\section*{Question}

A model point defect in a semiconductor has several diabatic electronic states coupled to many phonon modes. Its wavepacket is expanded in single-particle functions which are themselves expanded recursively on a tree. Derive the equation of motion of the coefficients at every node, the recursions that supply its matrix elements, and the growth of storage and work with the number of modes. Show that the chain-shaped tree is a matrix product state. Evaluate the storage for a model defect.

\section*{Solution}

\subsection*{Premises and conventions}

The Hamiltonian $H$ is Hermitian and time-independent. The electronic states are a fixed orthonormal diabatic basis and count as one discrete coordinate. Each vibrational coordinate has a fixed orthonormal primitive basis of $N$ functions. The coordinates with their fixed bases are the leaves of a rooted tree. Every other vertex is called a node and carries a coefficient tensor.

Node $z$ has children $(z,k)$, $k=1,\dots,p$, and $n_z$ single-particle functions. With $J=(j_1,\dots,j_p)$,
\begin{equation}
\varphi^z_m=\sum_J A^z_{m;J}\,\Phi^z_J,\qquad
\Phi^z_J=\prod_{k=1}^{p}\varphi^{(z,k)}_{j_k}.
\label{spf}
\end{equation}
If a child is a leaf, its functions are the fixed basis functions. The root has one function, the wavefunction $\Psi=\sum_J A_J\Phi_J$. At every node except the root,
\begin{equation}
\sum_J A^{z*}_{m;J}A^z_{m';J}=\delta_{mm'} .
\label{orth}
\end{equation}
By induction from the leaves upward, all $\varphi^z_m$ of a node and all products $\Phi^z_J$ are then orthonormal. The motion follows from the Dirac--Frenkel principle
\begin{equation}
\langle\delta\Psi|\,i\hbar\dot\Psi-H\Psi\rangle=0
\label{df}
\end{equation}
for every variation $\delta\Psi$ that the tensors allow. The density matrices defined below are assumed invertible.

\subsection*{(a) The wavefunction seen from one node}

For any node $z$ the wavefunction can be written
\begin{equation}
\Psi=\sum_m\varphi^z_m\,G^z_m ,
\label{hole}
\end{equation}
where $G^z_m$, the single-hole function, depends on the coordinates outside $z$. At the root this holds with $G=1$. If it holds at $z$, inserting \eqref{spf} and collecting the factor $\varphi^{(z,k)}_j$ gives it at the child, with
\begin{equation}
G^{(z,k)}_j=\sum_m\sum_{J:\,j_k=j}A^z_{m;J}
\Big(\prod_{l\ne k}\varphi^{(z,l)}_{j_l}\Big)G^z_m .
\label{holerec}
\end{equation}
Define the density matrix and the mean-field operator, the latter acting on the coordinates of $z$:
\begin{equation}
\rho^z_{mm'}=\langle G^z_m|G^z_{m'}\rangle,\qquad
\langle H\rangle^z_{mm'}=\langle G^z_m|H|G^z_{m'}\rangle .
\label{defs}
\end{equation}
Let $J_k(j)$ be the multi-index $J$ with its $k$th entry set to $j$, and let $\sum_{J^k}$ run over the other entries. Orthonormality of the sibling functions in \eqref{holerec} gives the downward recursion
\begin{equation}
\rho^{(z,k)}_{jj'}=\sum_{mm'}\rho^z_{mm'}\sum_{J^k}
A^{z*}_{m;J_k(j)}A^z_{m';J_k(j')} ,
\label{rhorec}
\end{equation}
which starts from $\rho=1$ at the root.

\subsection*{(b) Gauge and orthogonal tangent spaces}

Condition \eqref{orth} leaves a unitary rotation free at each node. Let
$K_{mm'}=\sum_J A^{z*}_{m;J}\dot A^z_{m';J}$. Differentiating \eqref{orth} shows that $K$ is anti-Hermitian. Replace $A^z_{m;J}$ by $\sum_l A^z_{l;J}U_{lm}$, with $\dot U=-KU$ and $U$ unitary at the start. Since $K$ is anti-Hermitian, $U$ stays unitary, and the new overlap matrix is
\begin{equation}
U^\dagger KU+U^\dagger\dot U=0 .
\end{equation}
The parent absorbs $U^{-1}$ in the corresponding index, which preserves its own orthonormality and leaves $\Psi$ unchanged. Working from the lowest nodes upward, one may therefore choose at every node except the root
\begin{equation}
\sum_J A^{z*}_{m;J}\dot A^z_{m';J}=0 .
\label{gauge}
\end{equation}

The wavefunction is linear in each tensor, so the product rule gives
\begin{equation}
\dot\Psi=\sum_z\sum_m\xi^z_m G^z_m,\qquad
\xi^z_m=\sum_J\dot A^z_{m;J}\Phi^z_J .
\label{psidot}
\end{equation}
By \eqref{gauge}, $\langle\varphi^z_l|\xi^z_m\rangle=0$ for every node below the root. Let $T_z$ be the space of all vectors $\sum_m\xi_mG^z_m$ with $\xi_m$ in the span of the $\Phi^z_J$ and, below the root, orthogonal to all $\varphi^z_l$.

These spaces are mutually orthogonal. Take two different nodes $z$ and $w$, named so that $w$ is not a descendant of $z$. There are two cases.

\begin{itemize}
\item If $w$ is an ancestor of $z$, a vector in $T_w$ is built from products $\Phi^w_J$. These contain the coordinates of $z$ through the functions $\varphi^z_l$.
\item If $w$ lies on another branch, the coordinates of $z$ occur in $G^w_m$, again through the functions $\varphi^z_l$.
\end{itemize}

In both cases a vector in $T_w$ has the form $\sum_l\varphi^z_l g_l$, and
\begin{equation}
\Big\langle\sum_m\xi_mG^z_m\Big|\sum_l\varphi^z_lg_l\Big\rangle
=\sum_{ml}\langle\xi_m|\varphi^z_l\rangle\langle G^z_m|g_l\rangle=0 .
\label{tangent}
\end{equation}

\subsection*{(c) Equation of motion at a node}

Below the root, vary one row of $A^z$ by a vector $c_J$ with $\sum_J A^{z*}_{l;J}c_J=0$ for all $l$. This variation lies in $T_z$, so by \eqref{tangent} the part of \eqref{psidot} that contributes to \eqref{df} is the one from node $z$ itself. With \eqref{defs},
\begin{equation}
\sum_Jc_J^*\Big[i\hbar\sum_{m'}\rho^z_{mm'}\dot A^z_{m';J}
-\sum_{m'J'}\langle\Phi^z_J|\langle H\rangle^z_{mm'}|\Phi^z_{J'}\rangle
A^z_{m';J'}\Big]=0 .
\label{proj}
\end{equation}
The bracket therefore has no component orthogonal to the rows of $A^z$. The projector on those rows is
\begin{equation}
P^z_{JJ'}=\sum_mA^z_{m;J}A^{z*}_{m;J'} .
\end{equation}
Apply $1-P^z$ to the bracket. By \eqref{gauge} it leaves $\dot A^z$ unchanged. Multiplication by the inverse density, which acts on the index $m$ and so commutes with $P^z$, gives
\begin{equation}
\boxed{
i\hbar\dot A^z_{m;J}=\sum_{J'}(1-P^z)_{JJ'}
\sum_{m'm''}(\rho^z)^{-1}_{mm'}\sum_{J''}
\langle\Phi^z_{J'}|\langle H\rangle^z_{m'm''}|\Phi^z_{J''}\rangle
A^z_{m'';J''} }
\label{eom}
\end{equation}
In operator notation this is
$\dot A=-(i/\hbar)(1-P)\rho^{-1}\langle H\rangle A$.

At the root $\rho=1$, and the variation of $A_J$ is unrestricted. No projector appears:
\begin{equation}
i\hbar\dot A_J=\sum_{J'}\langle\Phi_J|H|\Phi_{J'}\rangle A_{J'} .
\label{root}
\end{equation}

Two conservation laws follow. The vector $\Psi$ lies in the tangent space of the root, so \eqref{df} gives $i\hbar\langle\Psi|\dot\Psi\rangle=\langle\Psi|H|\Psi\rangle$. The right-hand side is real, hence $\mathrm{Re}\langle\Psi|\dot\Psi\rangle=0$ and the norm is constant. The vector $\dot\Psi$ is also tangent, so
\begin{equation}
\frac{d}{dt}\langle\Psi|H|\Psi\rangle
=2\,\mathrm{Re}\langle\dot\Psi|H\Psi\rangle
=2\,\mathrm{Re}\big(i\hbar\langle\dot\Psi|\dot\Psi\rangle\big)=0 .
\end{equation}

\subsection*{(d) Upward and downward sweeps}

Let the Hamiltonian be a sum of $R$ products of operators, one for each coordinate $\kappa$,
\begin{equation}
H=\sum_{r=1}^{R}\prod_\kappa h_r^{\kappa},
\label{sop}
\end{equation}
with numerical prefactors absorbed in one factor. Write $h_r^z$ for the matrix, in the functions $\varphi^z_m$, of the product of all factors belonging to node $z$. At a leaf it is the matrix of $h_r^\kappa$ in the fixed basis. Inserting \eqref{spf} gives the upward recursion
\begin{equation}
(h_r^z)_{mm'}=\sum_{JJ'}A^{z*}_{m;J}A^z_{m';J'}
\prod_{k=1}^{p}(h_r^{(z,k)})_{j_kj'_k} .
\label{up}
\end{equation}

Let $M^z_r$ be the matrix of the remaining factors, those outside $z$, between the single-hole functions $G^z_m$. Inserting \eqref{holerec} gives the downward recursion
\begin{equation}
(M_r^{(z,k)})_{jj'}=\sum_{mm'}(M_r^z)_{mm'}
\sum_{J^k,J'^k}A^{z*}_{m;J_k(j)}A^z_{m';J'_k(j')}
\prod_{l\ne k}(h_r^{(z,l)})_{j_lj'_l} ,
\label{down}
\end{equation}
with $M_r=1$ at the root. Replacing every factor by the unit operator turns \eqref{down} into \eqref{rhorec}. The matrix element needed in \eqref{eom} is
\begin{equation}
\langle\Phi^z_J|\langle H\rangle^z_{mm'}|\Phi^z_{J'}\rangle
=\sum_r(M_r^z)_{mm'}\prod_{k=1}^{p}(h_r^{(z,k)})_{j_kj'_k} .
\end{equation}
One upward sweep yields all $h_r^z$. One downward sweep, which uses them, yields all $\rho^z$ and $M_r^z$. Every node then has its time derivative.

\subsection*{(e) Storage and work}

Let there be $f$ vibrational coordinates. Each first receives a one-coordinate node with $n$ functions in the $N$ primitive ones, which stores $nN$ numbers. These nodes are joined by branching nodes with $p\ge2$ children and $n$ functions each. The root has $p$ such children and also carries the electronic index with $s$ values.

Let $B$ be the number of branching nodes, root included. They and the $f$ one-coordinate nodes form a tree with $B+f$ vertices and hence $B+f-1$ edges. Each branching node starts $p$ edges, so $pB=B+f-1$ and
\begin{equation}
B=\frac{f-1}{p-1} .
\label{nodes}
\end{equation}
A branching node below the root stores $n^{p+1}$ numbers and the root stores $sn^p$. The total is
\begin{equation}
S_p=fnN+\frac{f-p}{p-1}\,n^{p+1}+sn^p .
\label{storage}
\end{equation}
Take $s\le n$ and $N^2\le n^{p+1}$. The second condition implies $N\le n^p$, so each one-coordinate tensor has at most $n^{p+1}$ entries. Therefore
\begin{equation}
S_p\le\Big(f+\frac{f-1}{p-1}\Big)n^{p+1}
<\frac{p}{p-1}\,f\,n^{p+1},
\label{bound}
\end{equation}
that is, $S_p=O(fn^{p+1})$. A single layer has a top tensor with $sn^f$ entries. The recursion has replaced exponential growth with $f$ at fixed $n$ by linear growth.

For the work, note that multiplying one index of an $n^{p+1}$ tensor by an $n\times n$ matrix takes $n^{p+2}$ multiplications. For one Hamiltonian term at one branching node below the root:

\begin{itemize}
\item The upward step \eqref{up} takes $p$ such products and one contraction with $A^*$, in total $(p+1)n^{p+2}$.
\item The downward step \eqref{down} takes, for each child, one product with $M_r^z$, $p-1$ products with sibling matrices and one contraction. For all children this is $p(p+1)n^{p+2}$.
\item The right-hand side of \eqref{eom} takes $p$ products with child matrices and one with $M_r^z$, in total $(p+1)n^{p+2}$.
\end{itemize}

Summing over the $R$ terms and the $B-1$ nodes gives
\begin{equation}
W_p=R\,\frac{f-p}{p-1}\,(p+1)(p+2)\,n^{p+2} .
\label{work}
\end{equation}
The density recursion costs no more than one further term. The inverse density and the projector take $O(n^{p+2})$ operations per node. At a one-coordinate node the matrix products take $O(nN^2+n^2N)$ operations per term, which the two size conditions bound by $O(n^{p+2})$. The root obeys the same bound because $s\le n$. The work of one evaluation at fixed $p$ is thus $O(Rfn^{p+2})$.

\subsection*{(f) The chain-shaped tree}

Let the root carry the electronic index $a$, the primitive index $\sigma_1$ and one further node. Let each following node carry one primitive index and one further node, until the last carries $\sigma_f$ alone. Repeated insertion of \eqref{spf} gives the amplitude of $\Psi$ in the primitive product basis,
\begin{equation}
C_{a\sigma_1\cdots\sigma_f}=\sum_{m_2\cdots m_f}
A^1_{a\sigma_1m_2}A^2_{m_2;\sigma_2m_3}\cdots A^f_{m_f;\sigma_f} .
\label{mps}
\end{equation}
For fixed physical indices this is a row vector times matrices times a column vector, which is a matrix product state with open ends and bond dimension $n$.

Conversely, take a matrix product state of this shape with $n\le N$. Starting at $\kappa=f$, read $A^\kappa$ as a matrix with row index $m_\kappa$ and factor it as $LQ$, where $Q$ has orthonormal rows. Keep $Q$ and absorb $L$ in $A^{\kappa-1}$. The product \eqref{mps} is unchanged, and after the step $\kappa=2$ condition \eqref{orth} holds at all nodes below the root. The two forms describe the same set of wavefunctions. The chain stores
\begin{equation}
S_{\rm chain}=sNn+(f-2)Nn^2+nN ,
\label{chain}
\end{equation}
which is $O(fn^3)$ when $N$ is at most a fixed multiple of $n$. This is the order found for the binary tree, $p=2$.

\subsection*{(g) Numerical illustration: a model point defect}

The model defect has two diabatic states and linear vibronic coupling,
\begin{equation}
H=\frac{\Delta}{2}\sigma_z+\sum_{\kappa=1}^{f}
\Big[\frac{\hbar\omega_\kappa}{2}
\Big(-\frac{\partial^2}{\partial q_\kappa^2}+q_\kappa^2\Big)
+g_\kappa q_\kappa\tau_\kappa\Big],
\end{equation}
where $\Delta$ is the diabatic energy difference, $q_\kappa$ a dimensionless normal coordinate, $\omega_\kappa$ its frequency and $g_\kappa$ a coupling energy. The matrix $\tau_\kappa$ is $\sigma_z$ for a tuning mode and $\sigma_x$ for a coupling mode. Each oscillator operator counts as one factor, so $R=2f+1$, and the work of one evaluation is $O(f^2n^{p+2})$.

The assumed sizes are $f=64$ modes, $s=2$ electronic states, $N=12$ primitive functions per mode and $n=8$ single-particle functions per node. They satisfy $s\le n\le N$ and $N^2\le n^{p+1}$ for $p=2$ and $p=4$. Equations \eqref{storage} and \eqref{chain} give these numbers of complex coefficients:

\begin{center}
\begin{tabular}{lr}
Tree & Coefficients \\ \hline
Binary, $p=2$ & 38016 \\
Fourfold, $p=4$ & 669696 \\
Chain & 47904
\end{tabular}
\end{center}

The base-ten logarithm of the number of coefficients is 69.4 for the full primitive product basis, $sN^f$, and 58.1 for the top tensor of a single layer, $sn^f$. For the binary tree it is 4.6.

At the same $n$, the fourfold tree stores 17.6 times as many coefficients as the binary tree. By \eqref{work}, its branching nodes below the root need 51.6 times as many multiplications. Of the three trees, the binary one has the smallest storage for these assumed sizes.

The number of modes $f$ is varied in the figure, which shows the number of complex coefficients on a logarithmic scale at fixed $s=2$, $N=12$ and $n=8$. The full product basis and the single-layer top tensor give straight lines, the mark of exponential growth, while the curves of the two trees flatten because their storage grows only linearly with $f$.

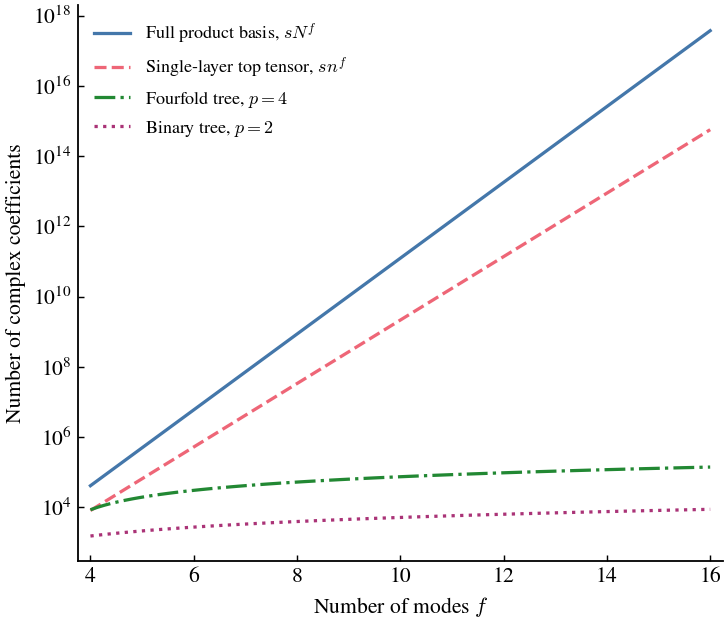

